Dear colleague,

The trench in your carbon hard mask receives O₂⁺ ions on its walls because the ions do not all arrive vertically. For a given incoming flux, how much reaches a given depth follows from two things: the angular spread of the ions and the part of the opening that the wall can see. I have set this up as a problem with numbers, followed by its solution.

THE PROBLEM

A long, straight trench with vertical walls has been etched through a carbon hard mask down to a stop layer. An oxygen plasma keeps running over it for an over-etch step. The data are:

  width of the opening, w = 60 nm
  depth of the trench, H = 2000 nm
  flux of O₂⁺ through a horizontal plane, J = 10¹⁶ cm⁻² s⁻¹
  standard deviation of the in-plane ion angle, s = 0.03 rad
  duration of the over-etch, t = 60 s

For the removal of carbon I use a model film with two assumed parameters: an atomic density n = 10²³ cm⁻³, and a yield Y = 2 carbon atoms removed per ion that strikes the wall. The yield is taken to be the same at every angle and energy of impact.

Find

(a) the ion flux on a wall at depths of 500 nm, 1000 nm and 2000 nm;
(b) the depth at which the wall flux has dropped to half of its value near the top;
(c) the share of the entering ions that reaches the floor;
(d) the recess of the wall at the end of the over-etch;
(e) what happens to the wall flux when s is halved at the same J.

PREMISES AND CONVENTIONS

Depth z is counted downwards from the plane of the opening. The patterned layer on top of the carbon is given zero thickness, so that the opening lies at z = 0. The coordinate x runs across the trench from the wall under study, at x = 0, to the opposite wall, at x = w. The trench is uniform and unbounded along its length.

The in-plane angle θ is the angle between the vertical and the projection of the ion velocity on the cross-section of the trench. It is positive for ions that move towards the wall at x = 0. Motion along the trench does not alter θ, and since the trench is uniform in that direction, it does not alter the count of ions on a wall either.

J counts ions per unit horizontal area and time. Of these crossings, the fraction with an angle between θ and θ + dθ is f(θ) dθ, where

  f(θ) = exp(−θ²/(2s²)) / (s√(2π)).

So f describes the ions that cross a plane, and it needs no further weighting with the vertical velocity. It is normalised over the whole line. The part beyond ±π/2 is smaller than exp(−π²/(8s²)), which is exp(−1371) here.

Inside the trench the ions fly straight: there are no collisions and no fields from charged walls. Each ion stays where it first strikes. The flux and the angular distribution are the same at every point of the opening. The geometry is held at its initial form during the over-etch.

THE WALL FLUX

Take a strip of the wall between z and z + dz, with length ℓ along the trench. An ion with angle θ > 0 that strikes the wall at depth z has moved sideways by z tan θ since it crossed the opening. It therefore entered at

  x = z tan θ.

The ions of this angle that strike the strip entered between x = z tan θ and x = (z + dz) tan θ. That is a horizontal area ℓ tan θ dz, and the rate at which they arrive is

  J f(θ) dθ · ℓ tan θ dz.

Division by the wall area ℓ dz gives their contribution to the wall flux, J f(θ) tan θ dθ. The factor tan θ is the projection of a horizontal area on a vertical one.

The entry point must lie in the opening, so z tan θ < w. This is the shadow of the opposite edge. The sum over all admitted angles is

  Γ(z) = J ∫ f(θ) tan θ dθ,  from θ = 0 to θ = arctan(w/z).   (1)

For a small spread and a narrow view of the opening, replace tan θ by θ and arctan(w/z) by w/z. The integrand becomes θ exp(−θ²/(2s²)), which is the derivative of −s² exp(−θ²/(2s²)). Hence

  Γ(z) = (J s/√(2π)) · [1 − exp(−w²/(2s²z²))].   (2)

It helps to define the pure number

  q = w/(s z),

which is the angular width of the opening, seen from the wall at depth z, in units of the spread. Then the bracket is 1 − exp(−q²/2).

The two limits have different causes. Near the top q is large, the bracket tends to 1, and the flux tends to

  Γ₀ = J s/√(2π).

This limit depends neither on the width of the opening nor on the depth. For small q the bracket tends to q²/2, and

  Γ(z) → J w²/(2√(2π) s z²).

There the flux falls as 1/z², and a larger spread lowers it, because fewer ions are left in the narrow range of angles that the opening admits.

THE COST OF THE SMALL-ANGLE STEP

To find the first correction to (2), put tan θ = s t in (1), where t is a pure number in this section. The upper limit is then t = q without any approximation. With θ = s t − s³t³/3 + …, the exponent and the differential are

  θ²/(2s²) = t²/2 − s²t⁴/3 + …,
  dθ = s dt · (1 − s²t² + …).

So (1) becomes

  Γ = (J s/√(2π)) ∫ t exp(−t²/2) [1 + s²(t⁴/3 − t²) + …] dt,  from 0 to q.

The first term gives (2). The second one gives the relative correction

  s² · [2 − (2 + q² + q⁴) exp(−q²/2)] / (3[1 − exp(−q²/2)]).   (3)

It is of order s² at fixed q. At the foot of the trench, z = H, expression (3) is −3.2 × 10⁻⁴. The numerical integral (1) differs from (2) there by a relative amount of −3.2 × 10⁻⁴. At all three depths of part (a), (1) and (2) agree to within one part in a thousand.

(a) FLUX AT THREE DEPTHS

The flux near the top is

  Γ₀ = (10¹⁶ cm⁻² s⁻¹) × 0.03 / √(2π)
     = 1.20 × 10¹⁴ cm⁻² s⁻¹.

The radian is a pure number, so the unit of J carries over. Relative to J this is a fraction s/√(2π) = 0.0120.

At the foot,

  q = (60 nm) / (0.03 × 2000 nm) = 1,

where the nanometres cancel. The same calculation at the other depths gives:

  z = 500 nm:
    q = 4, bracket = 0.9997
    Γ = 1.20 × 10¹⁴ cm⁻² s⁻¹

  z = 1000 nm:
    q = 2, bracket = 0.8647
    Γ = 1.03 × 10¹⁴ cm⁻² s⁻¹

  z = 2000 nm:
    q = 1, bracket = 0.3935
    Γ = 4.71 × 10¹³ cm⁻² s⁻¹

(b) THE DEPTH OF HALF FLUX

The bracket equals 1/2 when exp(−q²/2) = 1/2, so q² = 2 ln 2. Solved for the depth, this is

  z½ = w/(s√(2 ln 2))
     = (60 nm) / (0.03 × √(2 ln 2))
     = 1700 nm.

This depth lies above the floor. It is proportional to the width of the opening and inversely proportional to the spread.

(c) THE SHARE THAT REACHES THE FLOOR

An ion with angle θ moves sideways by H|θ| on its way to the floor, again with tan θ replaced by θ. It misses the wall if it entered at least this far from the wall towards which it moves. Of the ions with this angle, a fraction 1 − H|θ|/w does so, provided that H|θ| < w; otherwise none does. The share of all entering ions that reaches the floor is therefore

  Φ = 2 ∫ f(θ)(1 − Hθ/w) dθ,  from 0 to w/H,

where the factor 2 stands for the two directions of motion. With q taken at z = H,

  Φ = erf(q/√2) − √(2/π) · [1 − exp(−q²/2)]/q.   (4)

The numbers give Φ = 0.369. The two walls together receive the rest, 1 − Φ = 0.631.

This offers a check on (2), since no ion may be lost. Integrated over the depth and counted for both walls, the wall flux must supply the missing share:

  (2/(J w)) ∫ Γ(z) dz = 1 − Φ,  from z = 0 to z = H.

Numerical integration of (2) gives 0.631 for the left-hand side, in agreement with (4).

In absolute terms, the opening admits J w = 6.00 × 10¹⁰ ions per second and per centimetre of trench length. Each wall collects

  (1 − Φ) J w/2 = 1.89 × 10¹⁰ cm⁻¹ s⁻¹.

(d) THE RECESS OF THE WALL

The wall loses YΓ carbon atoms per unit area and time. A layer of thickness d contains n d atoms per unit area. Over the time t of the over-etch, the recess is therefore

  d(z) = Y Γ(z) t / n.   (5)

The units are (cm⁻² s⁻¹)(s)/(cm⁻³) = cm. Near the top,

  d₀ = 2 × (1.20 × 10¹⁴ cm⁻² s⁻¹) × (60 s) / (10²³ cm⁻³)
     = 1.44 × 10⁻⁷ cm = 1.44 nm.

At the foot the smaller flux gives d(H) = 0.565 nm.

Both walls recede, so the width becomes w + 2d. The model trench ends up 62.9 nm wide near the top and 61.1 nm wide at the foot. The over-etch has given it a taper, although it began with vertical walls and the yield is the same everywhere. The taper comes from the bracket in (2).

The total widening near the top is less than one twentieth of w. The recess in (5) rests on the assumed Y and n and is the model's; the fluxes in (a) do not depend on either.

(e) HALF THE SPREAD

Keep J, w and H, and replace s by s/2. The prefactor in (2) is halved, while the exponent grows by a factor of 4. With

  r = exp(−w²/(2s²z²)),

evaluated at the original spread, the ratio of the new flux to the old one is

  Γ(new)/Γ(old) = (1/2)(1 − r⁴)/(1 − r) = (1 + r)(1 + r²)/2.   (6)

Near the top r tends to 0 and the ratio tends to 1/2. At the foot of your trench r = 0.607, and the ratio is 1.10. The narrower beam thus puts more ions on the foot of the wall:

  5.17 × 10¹³ cm⁻² s⁻¹ instead of 4.71 × 10¹³ cm⁻² s⁻¹.

The gain and the loss balance where (1 + r)(1 + r²) = 2, that is, where

  r + r² + r³ = 1.

The left-hand side rises with r, so there is one positive root, r = 0.544. Since r also rises with depth, the balance occurs at one depth:

  z = w/(s√(2 ln(1/r))) = 1810 nm.

Above this depth, halving s lowers the wall flux; below it, halving s raises it.

One question remains: which spread puts the most ions on the foot? At fixed depth s is proportional to 1/q, so the flux is proportional to [1 − exp(−q²/2)]/q. Its derivative with respect to q vanishes when

  exp(q²/2) = 1 + q².   (7)

As functions of q², the left side is convex and the right side is a straight line. They meet at q² = 0, where the left side has the smaller slope, so they meet once more at a positive value: q = 1.59. The derivative is positive below this q and negative above it, which makes the point a maximum. The spread that loads the foot most is

  s* = w/(q H) = (60 nm) / (1.59 × 2000 nm) = 0.0189 rad,

with a wall flux of 5.40 × 10¹³ cm⁻² s⁻¹ at z = H.

Your spread of 0.03 rad lies above s*. As you narrow the beam from there, the flux at the foot first rises, passes its maximum at s*, and then falls. The flux near the top, Γ₀ = J s/√(2π), falls from the start. If you want to protect the foot of the wall by narrowing the beam, s has to go well past s*: half of your present value still leaves the foot with more ions than it receives now.

The flux at the foot peaks at s*, while the flux near the top grows in proportion to s. Both are plotted from (2) against the spread, for J = 10¹⁶ cm⁻² s⁻¹, w = 60 nm and H = 2000 nm. The horizontal line marks the present flux at the foot, and a narrower beam brings the foot below it only when s is less than 0.0125 rad.

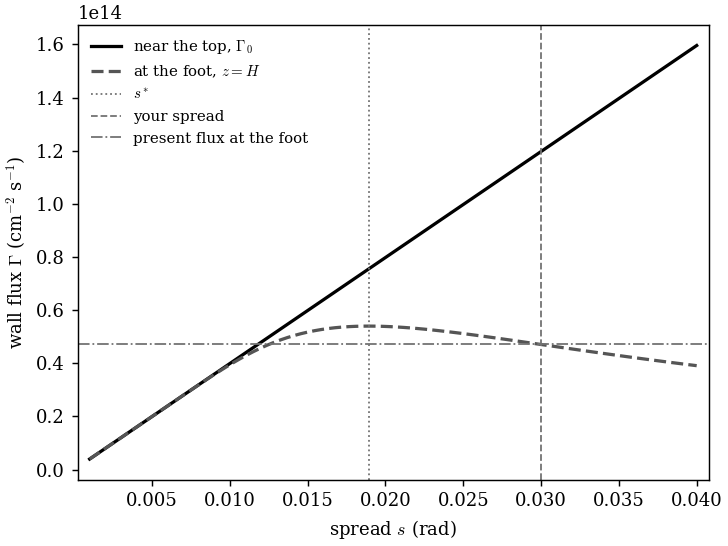

